# Which way a small bubble drifts in front of a wafer

The drift direction in my first attempt is wrong: I took an antinode of the liquid velocity for an antinode of the pressure. I keep the attempt below, marked as wrong, followed by the symptom, the faulty line and the mended derivation.

## Setup and conventions

A flat, rigid wafer fills the plane $x=0$, and the liquid occupies $x>0$. A plane standing wave of angular frequency $\omega=2\pi f$ and wavenumber $k=\omega/c=2\pi/\lambda$ stands in front of it. I write $p$ for the acoustic part of the pressure, $P_A>0$ for its largest amplitude and $u$ for the liquid velocity along $x$. A positive force points away from the wafer.

The terms I must keep apart are these:

- A **pressure antinode** is a plane where the amplitude of $p$ is largest; at a pressure node it is zero.
- A **velocity antinode** is a plane where the amplitude of $u$ is largest; at a velocity node it is zero.

The setting is a gas bubble of rest radius $R_0=$ 2 µm at $f=$ 750 kHz, with $P_A=$ 10 kPa and an ambient pressure $p_0=$ 100 kPa. For isopropanol I use a model liquid with an assumed density $\rho=$ 800 kg/m³, an assumed sound speed $c=$ 1200 m/s and an assumed surface tension $\sigma=$ 0.02 N/m. The gas follows a polytropic law with an assumed exponent $\kappa=$ 1, which is the isothermal case. All numerical results below belong to this model.

The premises are:

1. The bubble stays spherical, and $kR_0\ll1$, so the pressure gradient is uniform across it. Here $kR_0=$ 0.00785.
2. The radial oscillation is small, undamped and periodic at the driving frequency.
3. The bubble is alone, and its centre lies many radii from the wafer.
4. The mass of the gas is left out.

## The bubble's response, used in both attempts

I write the radius as $R=R_0(1+\xi)$ with $|\xi|\ll1$. The Rayleigh–Plesset equation without viscosity is

$$\rho\left(R\ddot R+\tfrac32\dot R^2\right)=\left(p_0+\frac{2\sigma}{R_0}\right)\left(\frac{R_0}{R}\right)^{3\kappa}-\frac{2\sigma}{R}-p_0-p .$$

To first order in $\xi$ the left side is $\rho R_0^2\ddot\xi$. On the right, the constant terms cancel, the gas term contributes $-3\kappa(p_0+2\sigma/R_0)\,\xi$, and the surface term contributes $+(2\sigma/R_0)\,\xi$. Hence

$$\ddot\xi+\omega_0^2\,\xi=-\frac{p}{\rho R_0^2},\qquad
\omega_0^2=\frac{1}{\rho R_0^2}\left[3\kappa\left(p_0+\frac{2\sigma}{R_0}\right)-\frac{2\sigma}{R_0}\right].$$

For a pressure proportional to $\cos\omega t$, the periodic solution is

$$\xi=-\frac{p}{\rho R_0^2(\omega_0^2-\omega^2)} .$$

With $\omega<\omega_0$ the bubble is smallest when the local pressure is highest. With $\omega>\omega_0$ it is largest at that moment.

The force follows from the pressure on the bubble's surface. I take $p$ as the sound field without the bubble, continued smoothly through the bubble's volume. The divergence theorem then turns the surface integral of $-p\,n_x$ into $-V\,\partial p/\partial x$. The primary Bjerknes force is the mean of this over one period, taken at a fixed bubble centre:

$$F=-\left\langle V\,\frac{\partial p}{\partial x}\right\rangle,\qquad V=V_0(1+3\xi),\qquad V_0=\frac{4\pi}{3}R_0^3 .$$

## Wrong attempt: the wafer taken as a pressure node

**This section reaches a wrong answer.**

I reasoned as follows. The rigid wafer holds the liquid still at $x=0$. A plane where nothing moves is a node, so the standing wave has its node at the wafer and its first antinode at $x=\lambda/4$. I therefore wrote

$$p_{\rm w}=P_A\sin(kx)\cos(\omega t)\qquad\text{(wrong)} .$$

The gradient is $\partial p_{\rm w}/\partial x=kP_A\cos(kx)\cos(\omega t)$. The constant part of $V$ gives no mean force, because $\langle\cos\omega t\rangle=0$. The oscillating part gives, with $\langle\cos^2\omega t\rangle=1/2$,

$$F_{\rm w}=\frac{3V_0kP_A^2\sin(kx)\cos(kx)}{2\rho R_0^2(\omega_0^2-\omega^2)}
=+\frac{\pi R_0kP_A^2\sin(2kx)}{\rho(\omega_0^2-\omega^2)}\qquad\text{(wrong)} .$$

The bubble's natural frequency is $\omega_0/2\pi=$ 1640 kHz, above the driving frequency, so the denominator is positive. For $0<x<\lambda/4$ the force then points away from the wafer. I concluded that the bubble leaves the wafer and comes to rest at $x=\lambda/4$, which is 400 µm from the surface.

At $x=\lambda/8$, or 200 µm from the wafer, this attempt gives a force of 3.67 × 10⁻¹¹ N. The positive sign is the wrong part.

## The symptom

I computed the liquid velocity that belongs to my pressure field. The linear momentum equation is

$$\rho\frac{\partial u}{\partial t}=-\frac{\partial p}{\partial x} .$$

Inserting $p_{\rm w}$ and integrating over time, with no steady flow, gives

$$u_{\rm w}=-\frac{P_A}{\rho c}\cos(kx)\sin(\omega t) .$$

At $x=0$ the velocity amplitude is $P_A/(\rho c)=$ 10.4 mm/s. The liquid would pass through the surface of the rigid wafer and back in every cycle. I had started from the statement that the liquid at the wafer stands still, and my own field contradicts it.

The contradiction is at its worst exactly where I wanted none: the wafer sits at a velocity antinode of $p_{\rm w}$.

A check of the units could not have exposed this. Neither could a check of the force magnitude, since the mended result below has the same magnitude at each $x$.

## The faulty line

The faulty line is

$$p_{\rm w}=P_A\sin(kx)\cos(\omega t) .$$

The sentence before it, that the liquid stands still at the wafer, is true and describes a node of $u$. I then wrote down a node of $p$.

The wall condition settles the matter. A standing wave with the time factor $\cos\omega t$ has the general form

$$p=\left[A\cos(kx)+B\sin(kx)\right]\cos(\omega t) .$$

At a rigid wall $u=0$ at all times, so $\partial u/\partial t=0$ there, and the momentum equation requires $\partial p/\partial x=0$ at $x=0$. The derivative at the wall is $kB\cos(\omega t)$, which gives $B=0$. The sine that I kept is the part the wall forbids.

## Mended derivation

### The field

With $A=P_A$ the pressure is

$$p=P_A\cos(kx)\cos(\omega t) .$$

It is the sum of a wave running toward the wafer and its reflection, each of amplitude $P_A/2$:

$$p=\frac{P_A}{2}\left[\cos(\omega t+kx)+\cos(\omega t-kx)\right] .$$

The momentum equation gives

$$u=\frac{P_A}{\rho c}\sin(kx)\sin(\omega t),$$

which vanishes at $x=0$ as required. The two sets of planes are now explicit:

| Plane | Pressure | Velocity |
|---|---|---|
| $x=0,\ \lambda/2,\ \lambda,\dots$ | antinode | node |
| $x=\lambda/4,\ 3\lambda/4,\dots$ | node | antinode |

### The force

The radial response and the gradient are

$$\xi=-\frac{P_A\cos(kx)\cos(\omega t)}{\rho R_0^2(\omega_0^2-\omega^2)},\qquad
\frac{\partial p}{\partial x}=-kP_A\sin(kx)\cos(\omega t) .$$

The constant volume $V_0$ again averages out. What remains is

$$F=3V_0kP_A\sin(kx)\,\langle\xi\cos\omega t\rangle
=-\frac{3V_0kP_A^2\sin(kx)\cos(kx)}{2\rho R_0^2(\omega_0^2-\omega^2)} .$$

Since $3V_0/R_0^2=4\pi R_0$ and $2\sin(kx)\cos(kx)=\sin(2kx)$,

$$\boxed{F=-\frac{\pi R_0kP_A^2\sin(2kx)}{\rho(\omega_0^2-\omega^2)}}$$

The force has half the spatial period of the pressure, because it contains the product of the pressure amplitude and its slope.

### Where the bubble comes to rest

The force vanishes at both sets of planes. A rest position is stable if a small displacement produces a force back toward it, which means $dF/dx<0$. The slopes are

$$\left.\frac{dF}{dx}\right|_{x=0}=-\frac{2\pi R_0k^2P_A^2}{\rho(\omega_0^2-\omega^2)},\qquad
\left.\frac{dF}{dx}\right|_{x=\lambda/4}=+\frac{2\pi R_0k^2P_A^2}{\rho(\omega_0^2-\omega^2)} .$$

The force repeats after $\lambda/2$, so these two slopes cover the other planes as well. For $\omega<\omega_0$ the pressure antinodes are stable, and for $\omega>\omega_0$ the pressure nodes are. The plane $x=0$ is the wafer itself; there the formula describes the approach, down to the distance at which premise 3 ends.

To turn this into a rule about size, I rewrite the natural frequency as

$$\omega_0^2=\frac{3\kappa p_0}{\rho R_0^2}+\frac{2\sigma(3\kappa-1)}{\rho R_0^3} .$$

For $3\kappa>1$ both terms fall as $R_0$ grows. One radius $R_{\rm r}$ therefore satisfies $\omega_0=\omega$, and it solves

$$\rho\omega^2R_{\rm r}^3=3\kappa p_0R_{\rm r}+2\sigma(3\kappa-1) .$$

Bubbles with $R_0<R_{\rm r}$ have $\omega_0>\omega$ and go to pressure antinodes. Bubbles with $R_0>R_{\rm r}$ have $\omega_0<\omega$ and go to pressure nodes, which are velocity antinodes. This is how the standing wave sorts bubbles by size.

In the model liquid $R_{\rm r}=$ 4.24 µm. My bubble of 2 µm is smaller, so between the wafer and $x=\lambda/4$ it is driven toward the wafer.

The natural frequency falls as the rest radius grows and crosses the driving frequency of 750 kHz at $R_{\rm r}$. The curve is drawn for the model liquid with $p_0=$ 100 kPa, $\rho=$ 800 kg/m³, $\sigma=$ 0.02 N/m and $\kappa=$ 1 held fixed. Bubbles to the left of the crossing go to pressure antinodes, those to the right to pressure nodes.

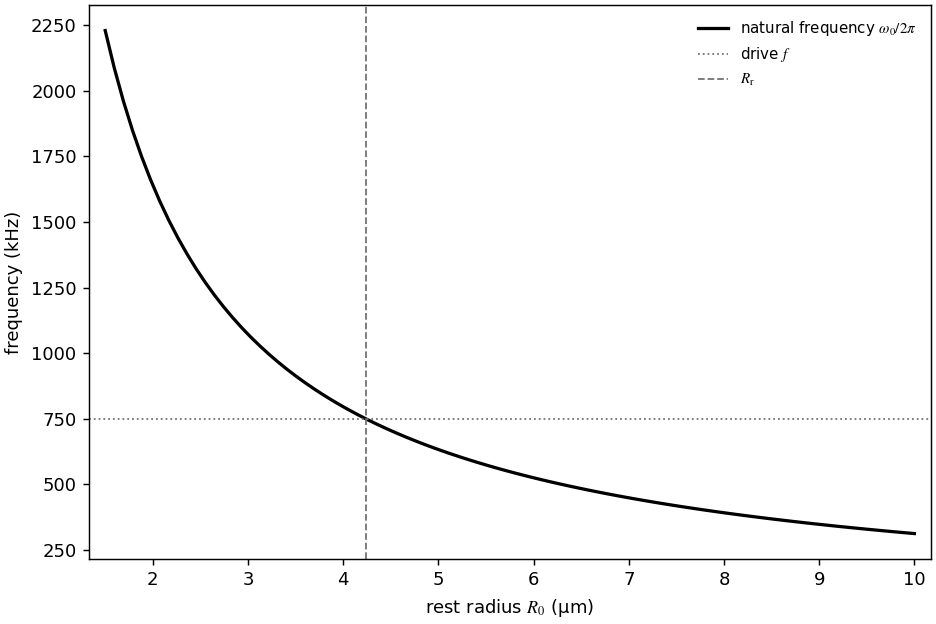

### The sign, checked at two moments

I check the direction without the averaging formula by placing the bubble at $x=\lambda/8$ and looking at two moments half a period apart.

When $\cos\omega t=1$, the local pressure is highest and falls with distance from the wafer. The bubble is pushed away from the wafer, but it is at its smallest. The instantaneous force is 8.571 × 10⁻¹⁰ N.

When $\cos\omega t=-1$, the gradient is reversed and the bubble is at its largest. The instantaneous force is −1.004 × 10⁻⁹ N.

The pull toward the wafer is stronger than the push away from it. The part of the force that survives the averaging varies as $\cos^2\omega t$. Its value at either moment is half the sum of the two forces, and its mean over the period is half of that again. A quarter of the sum is thus the mean force, −3.67 × 10⁻¹¹ N, with the negative sign of the boxed formula.

## Size of the error in this setting

First I confirm that the setting meets the small-oscillation premise. At a pressure antinode the relative radial amplitude is

$$\varepsilon=\frac{P_A}{\rho R_0^2|\omega_0^2-\omega^2|}=\text{ }$$ 0.0372

for the bubble of 2 µm. To show both sides of the sorting, I add a second bubble of 8 µm, treated separately. Its natural frequency is 392 kHz, below the drive, and its amplitude is $\varepsilon=$ 0.0121.

The forces at $x=\lambda/8$ are:

| Bubble radius | Wrong force | Mended force | Mended direction |
|---|---|---|---|
| 2 µm | 3.67 × 10⁻¹¹ N | −3.67 × 10⁻¹¹ N | toward the wafer |
| 8 µm | −7.64 × 10⁻¹⁰ N | 7.64 × 10⁻¹⁰ N | away from the wafer |

The slip leaves the magnitude alone and reverses the sign. Since $F_{\rm w}=-F$, the relative error is

$$\frac{F_{\rm w}-F}{F}=-2$$

wherever $F\neq0$. For my bubble at $x=\lambda/8$, the absolute error is 7.34 × 10⁻¹¹ N.

The same error can be read as a displacement. Shifting the mended force by a quarter wavelength gives

$$F(x+\lambda/4)\propto-\sin(2kx+\pi)=+\sin(2kx),$$

which is the wrong force. The whole pattern of rest planes is therefore misplaced by $\lambda/4=$ 400 µm, or 200 bubble radii.

### Buoyancy does not hide the error

Suppose the wafer lies horizontally and faces up, so that buoyancy acts along $+x$. With the gravitational acceleration $g=$ 9.81 m/s², its size is $F_b=\rho gV_0=$ 2.63 × 10⁻¹³ N. With $F_0=\pi R_0kP_A^2/[\rho(\omega_0^2-\omega^2)]$, the ratio is $b=F_b/F_0=$ 0.00717.

In the mended field the total force is zero when $\sin(2kx)=b$. The stable solution near the first pressure antinode in the open liquid is

$$x=\frac{\lambda}{2}+\frac{\arcsin b}{2k} .$$

In the wrong field the condition is $\sin(2kx)=-b$, and the first stable solution is

$$x_{\rm w}=\frac{\lambda}{4}+\frac{\arcsin b}{2k} .$$

These positions are 800.9 µm and 400.9 µm. Buoyancy lifts both by the same 0.912 µm, and their separation remains $\lambda/4$.

At $x=\lambda/8$ the mended total force is −3.64 × 10⁻¹¹ N, still toward the wafer. The wrong attempt had cleared the small bubble away from the surface; the mended derivation brings it there.